# Core stiffness and mass polarization

**Claim:** Taken alone to second order, mass polarization lowers the level of a distant outer electron less when the core is harder to excite.

The coupling is $\mathbf P\cdot\mathbf p/M$, with $\mathbf P$ the core electron's momentum, $\mathbf p$ the outer electron's and $M=7000$ electron masses the nuclear mass. By itself, in second order, it lowers the level by

$$\frac{\langle p^2\rangle}{M^2}\sum_{\nu\neq0}\frac{|\langle\nu|P_z|0\rangle|^2}{\Delta_\nu},$$

where $\Delta_\nu$ are the core's excitation energies; the outer electron's own energy change is neglected beside them. The figure accumulates this sum for an outer electron with $n=8$, $l=6$. The stiff core is He⁺-like; the soft one is an artificial comparison, with the outer electron still seeing unit charge.

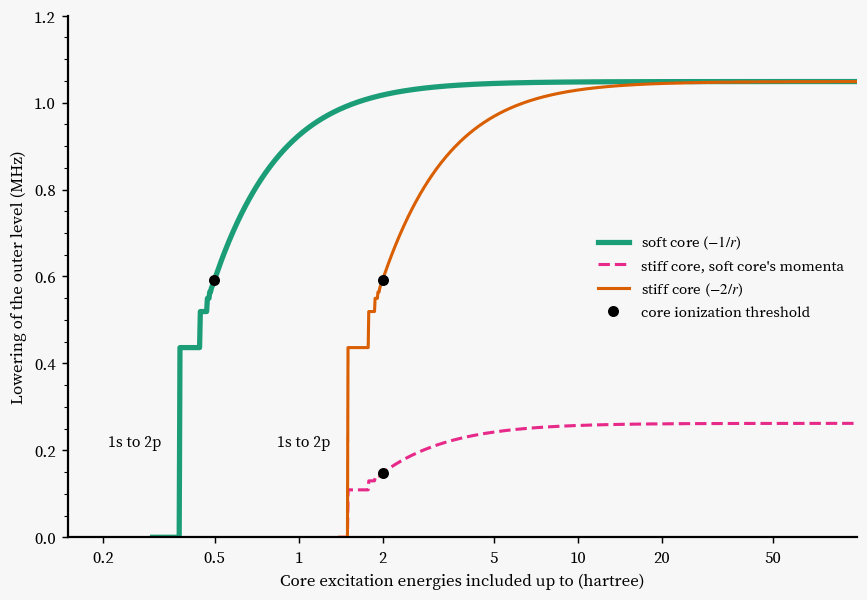

**Teal: one core.** Bound excitations build the staircase, and the continuum supplies the rise beyond the black dot. That rise is $(1.05-0.59)/1.05\approx44\%$ of the total, so a basis of bound core states alone would fail badly.

**Dashed: larger denominators only.** Every $\Delta_\nu$ is now four times larger, but the momentum matrix elements are still those of the soft core. This is the claim made into a curve, and it describes no real core.

**Thin orange: the momenta too.** At the right edge, divide the orange height by the dashed one. The square root of that ratio is the factor by which the momentum matrix elements have grown. It is also the factor by which the core has shrunk, as expected for momenta that scale as inverse length.

Now compare orange with teal at the same edge: that comparison refutes the claim. Stiffness moves the curve along the energy axis and leaves its final height alone. The Thomas–Reiche–Kuhn sum rule fixes the sum at $M/[2(M+1)]$ for any one-electron core, whatever binds it.

Stiffness does weaken the Coulomb polarization energy, because the stiff core's polarizability is sixteen times smaller. It likewise weakens the cross term, in which mass polarization and the Coulomb dipole coupling each act once. The total recoil shift therefore still depends on the core.